Question: Which Gaussian replaces an erfc predeposition followed by a short drive-in?

I am modelling a phosphorus emitter in silicon. The model is one-dimensional and semi-infinite, the silicon starts free of phosphorus, and the diffusivity is constant within each step: D₁ for time t₁, then D₂ for time t₂. Predeposition holds the surface at concentration Cs. Drive-in has a sealed surface, so no phosphorus crosses x = 0.

Write a = √(D₁t₁), b = √(D₂t₂) and U = a/b. My case has U = 0.7, with assumed values a = 100 nm and Cs = 10²⁰ cm⁻³. I want the Gaussian

G(x) = Q/√(πB) · exp(−x²/(4B)), x ≥ 0,

with the same dose Q and the same mean-square depth as the final profile, and I want the error of its surface value.

My attempt below is wrong. Where is the fault, and how much does it matter?

WRONG ATTEMPT
(1) After predeposition the profile is Cs erfc(u), with u = x/(2a). Its dose is Q = 2Cs a/√π.
(2) The mean square of u is ⟨u²⟩ = ∫₀^∞ u² erfc(u) du = 1/(3√π).
(3) Hence ⟨x²⟩ = 4a²⟨u²⟩ = 4a²/(3√π).
(4) Drive-in adds 2b², and the Gaussian has mean square 2B. So B = b² + 2a²/(3√π).
(5) The surface concentration is Q/√(πB) = 4.09 × 10¹⁹ cm⁻³.

Answer:

The fault is in line (2): the second moment has not been divided by the dose. The correct budget is B = D₂t₂ + (2/3)D₁t₁.

THE SYMPTOM

Compare your surface value with that of the diffusion equation itself. Reflecting the initial profile C₀(x) about the sealed surface gives, after drive-in,

C(0) = 1/(b√π) · ∫₀^∞ C₀(x) exp(−x²/(4b²)) dx.

For small U, expand the exponential:

C(0) = Q/(b√π) · [1 − ⟨x²⟩/(4b²) + …],

where ⟨x²⟩ is the mean square before drive-in. A Gaussian with 2B = 2b² + ⟨x²⟩ has the surface value

Q/√(πB) = Q/(b√π) · [1 − ⟨x²⟩/(4b²) + …].

The two agree through order U², so a correctly matched Gaussian can have no surface error of order U².

For the erfc profile the integral can be done in closed form. With x = 2au,

C(0) = (2UCs/√π) ∫₀^∞ erfc(u) exp(−U²u²) du.

Insert erfc(u) = (2/√π)∫ᵤ^∞ exp(−v²) dv and set w = Uu. The double integral of exp(−v² − w²) then covers the wedge 0 < w < Uv, whose angle is arctan U. The radial integral gives 1/2, so

C(0) = (2Cs/π) arctan U.

Your Gaussian, divided by this, gives

U / [arctan U · √(1 + 2U²/(3√π))] = 1 + (1 − 1/√π)U²/3 + …

The U² term survives, so the mean squares were not matched.

THE FAULTY LINE

In line (2), erfc(u) serves as a probability density, but its area is

∫₀^∞ erfc(u) du = 1/√π,

not 1. Scaling the concentration by Cs and the depth by 2a made everything dimensionless, so the units could not reveal the missing division. 

THE MENDED DERIVATION

Divide by the area:

⟨u²⟩ = [1/(3√π)] / [1/√π] = 1/3, so ⟨x²⟩ = 4a²/3.

During drive-in the dose is constant. Multiply the diffusion equation by x² and integrate by parts twice. The boundary terms vanish, leaving

d/dt ∫₀^∞ x²C dx = 2D₂Q.

Dividing by Q shows that ⟨x²⟩ grows by 2D₂t₂ = 2b². Matching to the Gaussian gives

2B = 2b² + 4a²/3,
B = D₂t₂ + (2/3)D₁t₁.

The surface value of the matched Gaussian is therefore

G(0) = Q/√(πB) = (2Cs/π) · U/√(1 + 2U²/3).

For its error, use the two series

arctan U = U(1 − U²/3 + U⁴/5 − …),
√(1 + 2U²/3) = 1 + U²/3 − U⁴/18 + …

In their product the U² terms cancel, and the U⁴ coefficient is 1/5 − 1/9 − 1/18 = 1/30. Hence

C(0)/G(0) = 1 + U⁴/30 + …,
1 − G(0)/C(0) = U⁴/30 + …

The matched Gaussian is too low at the surface, by U⁴/30 to leading order.

Matching the mean squares removes the U² term from the surface error, which is plotted here as G(0)/C(0) − 1 against U for your Gaussian and the correct one; a and Cs cancel in this ratio. Your Gaussian overshoots more and more as U grows, while the correct one stays much closer to zero, slightly below it. The leading term −U⁴/30 follows the correct curve at small U but exaggerates the error as U approaches 1.

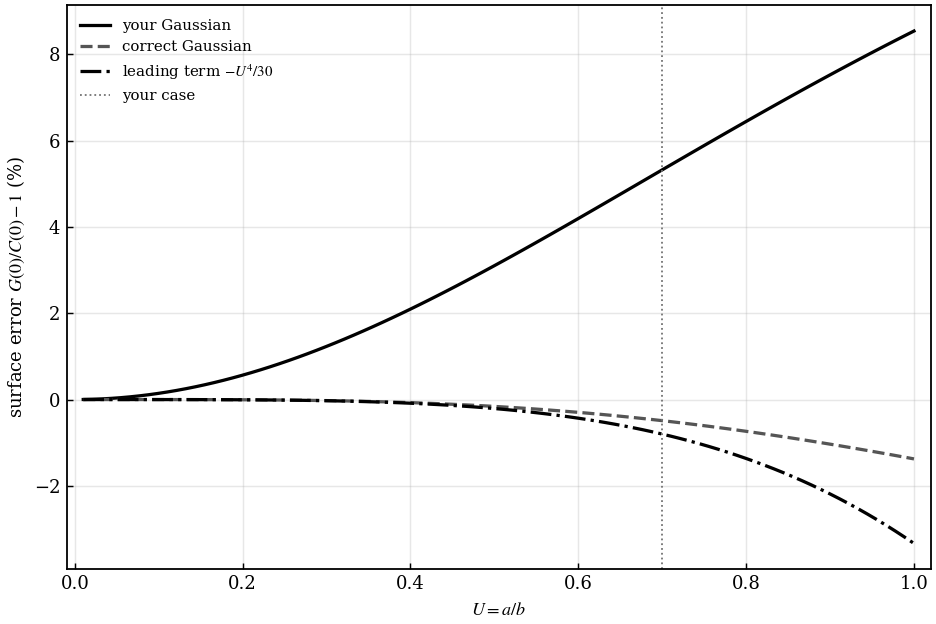

THE SIZE OF THE ERROR AT U = 0.7

Surface concentrations in the model:
- Diffusion equation: 3.888 × 10¹⁹ cm⁻³
- Correct Gaussian: 3.869 × 10¹⁹ cm⁻³, too low by 0.49 %
- Your Gaussian: 4.095 × 10¹⁹ cm⁻³, too high by 5.3 %

The missing division makes your budget B too small by 10.7 %: you have 1.184 D₂t₂ instead of 1.327 D₂t₂.

The leading term U⁴/30 alone would give 0.80 % for the correct Gaussian. That is larger than its actual error, so at this U take the error from the full ratio G(0)/C(0). These percentages depend on U alone; the assumed a and Cs set the concentration scale and the depth scale.